Dear colleague,

Six problems estimate the critical point of a model of your salt solution from approximate treatments of the restricted primitive model. The ions are hard spheres of diameter $a$ with charges $\pm q$, in a continuum of relative permittivity $\varepsilon$. The total number density of ions is $\rho$, so one formula unit of salt counts twice. With $\beta=1/k_BT$, I use

$$T^*=\frac{4\pi\varepsilon_0\varepsilon a\,k_BT}{q^2},\qquad \rho^*=\rho a^3,\qquad x=\kappa a,\qquad x^2=\frac{4\pi\rho^*}{T^*},$$

where $\kappa$ is the inverse Debye length of the free ions. The premises are linearised Poisson–Boltzmann screening, and a hard core that enters only as the closest distance $a$ between ion centres.

## Problem 1. The free energy of the ion clouds

The cloud around an ion produces the potential $\psi=-q\kappa/[4\pi\varepsilon_0\varepsilon(1+\kappa a)]$ at its centre. Find the electrostatic free energy density $f_{el}$, the chemical potential and the pressure.

**Solution.** Scale all charges by $\lambda$, from 0 to 1. Then $\kappa$ becomes $\lambda\kappa$, and the work per volume is $\rho q\int_0^1\psi_\lambda\,d\lambda$. With $z=\lambda x$,

$$\beta f_{el}a^3=-\frac{\rho^*}{T^*x^2}\int_0^x\frac{z^2\,dz}{1+z}=-\frac{1}{4\pi}\left[\ln(1+x)-x+\frac{x^2}{2}\right].$$

At fixed $T^*$, $\partial x/\partial\rho^*=x/(2\rho^*)$. Adding the ideal part, and dropping constants that depend on temperature alone, gives

$$\beta\mu_1=\ln\frac{\rho^*}{2}-\frac{x}{2T^*(1+x)}.$$

The pressure $p=\rho\mu-f$ is

$$4\pi\beta pa^3=T^*x^2+\ln(1+x)-\frac{x(2+x)}{2(1+x)}.$$

## Problem 2. The critical point without pairs

Find where the spinodal reaches its highest temperature.

**Solution.** Differentiate the pressure at fixed $T^*$:

$$4\pi a^3\frac{\partial(\beta p)}{\partial x}=2T^*x-\frac{x^2}{2(1+x)^2}.$$

This vanishes on the spinodal

$$T^*=\frac{x}{4(1+x)^2}.$$

Its derivative has the sign of $1-x$, so the maximum lies at $x_c=1$. Hence

$$T_c^*=\frac1{16},\qquad \rho_c^*=\frac{x_c^2T_c^*}{4\pi}=\frac1{64\pi},$$

or $T_c^*=$ 0.0625 and $\rho_c^*=$ 0.00497.

## Problem 3. Ideal Bjerrum pairs

Let free ions of density $\rho_1$ form neutral pairs of density $\rho_2$, with $\rho=\rho_1+2\rho_2$. From here on $x$ contains $\rho_1$ alone. The pairs are an ideal gas with Bjerrum's association constant

$$K^*=\frac{K}{a^3}=4\pi\int_1^{1/(2T^*)}z^2e^{1/(T^*z)}\,dz,\qquad T^*<\tfrac12 .$$

How does the critical point move?

**Solution.** The pairs have $\beta\mu_2=\ln(\rho_2^*/K^*)$. Chemical equilibrium, $\mu_2=2\mu_1$, gives

$$\rho_2^*=K^*e^{2\beta\mu_1}=K^*\left(\frac{\rho_1^*}{2}\right)^2\exp\left[-\frac{x}{T^*(1+x)}\right].$$

Two coexisting phases share $T$ and $\mu_1$, so they contain the same $\rho_2$. The pair pressure $k_BT\rho_2$ then cancels from the condition of equal pressure. What remains is the coexistence condition of Problem 2, now for the free ions. Thus $T_c^*=1/16$ and $x_c=1$ stay, while the total density grows:

$$\rho_c^*=\frac1{64\pi}+2\left(\frac1{128\pi}\right)^2e^{-8}K^*.$$

Integration by parts expresses the constant through the exponential integral:

$$K^*=4\pi\left\{\frac{\mathrm{Ei}(1/T^*)-\mathrm{Ei}(2)+e^2}{6T^{*3}}-\frac{e^{1/T^*}}{6}\left(2+\frac1{T^*}+\frac1{T^{*2}}\right)\right\}.$$

At $T^*=1/16$ this is 9.70 × 10⁶, which gives $\rho_c^*=$ 0.0452.

## Problem 4. A pair polarises the ions around it

Treat a pair as a point dipole $qa$ at the centre of a sphere of radius $R=sa$ that free ions cannot enter. The permittivity is the same inside and outside. I take the assumed value $s=$ 1.16. Find the field that the ions send back, and a coupling free energy.

**Solution.** Let $y=\kappa R=sx$. Inside the sphere the potential is proportional to $\cos\theta\,(r^{-2}-b\,r/R^3)$. Outside it is proportional to $\cos\theta\,e^{-\kappa r}(1+\kappa r)/r^2$. Continuity of the potential and of its radial derivative at $R$ requires

$$\frac{2+b}{1-b}=\frac{2+2y+y^2}{1+y},\qquad\text{so}\qquad b(y)=\frac{y^2}{3+3y+y^2}.$$

The returned field is $b\,qa/(4\pi\varepsilon_0\varepsilon R^3)$, parallel to the dipole.

For the free energy I choose a closure: scale all charges together and count the work done on the dipoles. The extra work that the dipoles' fields do on the free ions is left out. Then

$$\beta f_{di}a^3=-\rho_2^*D,\qquad D=\frac{w(y)}{T^*s^3},$$

$$w(y)=\int_0^1\lambda\,b(\lambda y)\,d\lambda=\frac{3}{y^2}\left[\ln\left(1+y+\frac{y^2}{3}\right)-y+\frac{y^2}{6}\right].$$

Charging one dipole at fixed $\kappa$ would put $b/2$ in place of $w$. For small $y$, $w\to y^2/12$ but $b/2\to y^2/6$. The result of Problem 5 therefore belongs to the chosen closure.

## Problem 5. The critical point with dipole–ion coupling

Add $f_{di}$ to the free energy of Problem 3 and find the new critical point.

**Solution.** Define $D_1=\tfrac12x\,\partial D/\partial x$ and $D_2=\tfrac12x\,\partial D_1/\partial x$ at fixed $T^*$, and let $u=\rho_2/\rho_1$. Carrying out the first derivative gives $D_1=(b-2w)/(2T^*s^3)$. It is positive, because $b$ increases with $y$ and so $w<b/2$. The chemical potentials become

$$\beta\mu_1=\ln\frac{\rho_1^*}2-\frac{x}{2T^*(1+x)}-uD_1,\qquad \beta\mu_2=\ln\frac{\rho_2^*}{K^*}-D.$$

Equilibrium now reads

$$\ln(u\rho_1^*)+2uD_1-D+\frac{x}{T^*(1+x)}=\ln\frac{K^*\rho_1^{*2}}4 .\qquad\text{(A)}$$

Let $f_{ij}$ be the second derivatives of $\beta fa^3$ with respect to $\rho_1^*$ and $\rho_2^*$. Along chemical equilibrium, the second derivative with respect to $\rho^*$ is

$$\frac{f_{11}f_{22}-f_{12}^2}{4f_{11}-4f_{12}+f_{22}}.$$

Here $f_{22}=1/\rho_2^*$ and $f_{12}=-D_1/\rho_1^*<0$. Where the numerator vanishes, $f_{11}=f_{12}^2/f_{22}>0$, and the denominator is positive. The spinodal is therefore the zero of the determinant:

$$1-\frac{x}{4T^*(1+x)^2}=u\,B,\qquad B=D_2-D_1+D_1^2.\qquad\text{(B)}$$

Solve (B) for $u$ and insert it into (A). This leaves one equation for the spinodal temperature as a function of $x$. Just below a maximum of that curve there are two spinodal points. They merge at the maximum, which is the critical point. To find it, alternate two steps: at fixed $T^*$, maximise the left side of (A) minus its right side over $x$; at that $x$, solve (A) for $T^*$. The result is

- $x_c=$ 1.12 and $T_c^*=$ 0.0575,
- $\rho_1^*=$ 0.00578 and $\rho_2^*=$ 0.0110,
- $\rho_c^*=\rho_1^*+2\rho_2^*=$ 0.0278.

The direction of the shift can be read from (B). At this point $B=$ −0.0440, which is negative. Since $u>0$, the left side must be negative too, so $T_c^*<x_c/[4(1+x_c)^2]\le1/16$. Ideal pairs shift the density alone; the coupling in this closure, with $s=$ 1.16, also lowers the temperature.

$x=\kappa a$, the screening parameter of the free ions, is varied along the spinodals without and with dipole–ion coupling, the latter at fixed $s=$ 1.16. The coupled spinodal lies lower throughout the range shown, and its maximum, the critical point, moves from $x=1$ to $x=$ 1.12.

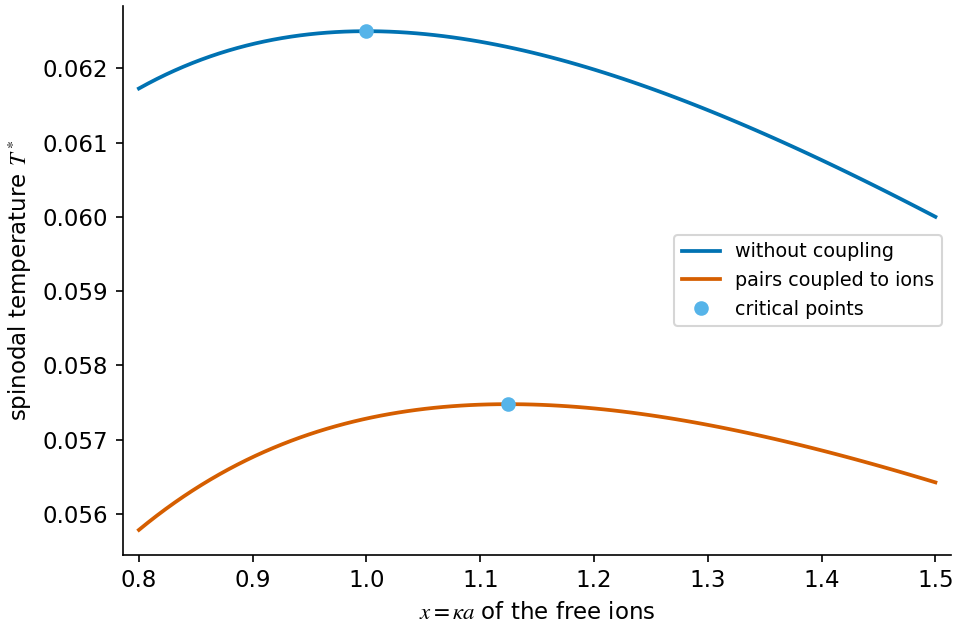

## Problem 6. Your salt

Apply the three results to a model electrolyte of the kind of tetrabutylammonium bromide in a solvent with $\varepsilon=$ 4. Which permittivity would place the critical point at 300 K?

**Solution.** The charges are $q=e$, the elementary charge. I assume a contact distance $a=$ 0.65 nm, equal for all ion pairs, and a permittivity that depends on neither temperature nor salt content. The temperature scale is

$$\Theta=\frac{e^2}{4\pi\varepsilon_0\varepsilon a k_B},$$

which equals 6430 K. Then $T_c=T_c^*\Theta$, and the salt concentration is $c_c=\tfrac12\rho_c^*/(N_Aa^3)$.

| Model | $T_c^*$ | $\rho_c^*$ | $T_c$ (K) | $c_c$ (mol/m³) |
|---|---|---|---|---|
| Free ions | 0.0625 | 0.00497 | 402 | 15.0 |
| Ideal pairs | 0.0625 | 0.0452 | 402 | 137 |
| Pairs coupled to ions | 0.0575 | 0.0278 | 369 | 84.0 |

At 300 K the model solution has $T^*=$ 0.0467, below all three critical values. At fixed $a$, $T_c$ is proportional to $1/\varepsilon$. In the coupled model the critical temperature therefore falls to 300 K when the permittivity is raised to

$$\varepsilon_c=\varepsilon\,\frac{T_c}{T},\qquad T=\text{your chosen temperature},$$

which is 4.93. The critical salt concentration stays at 84.0 mol/m³, because $\rho_c^*$ and $a$ are unchanged. These values belong to the model with the assumed $a$ and $s$; a measured $T_c$ at known $\varepsilon$ would fix the ratio $T_c^*/a$.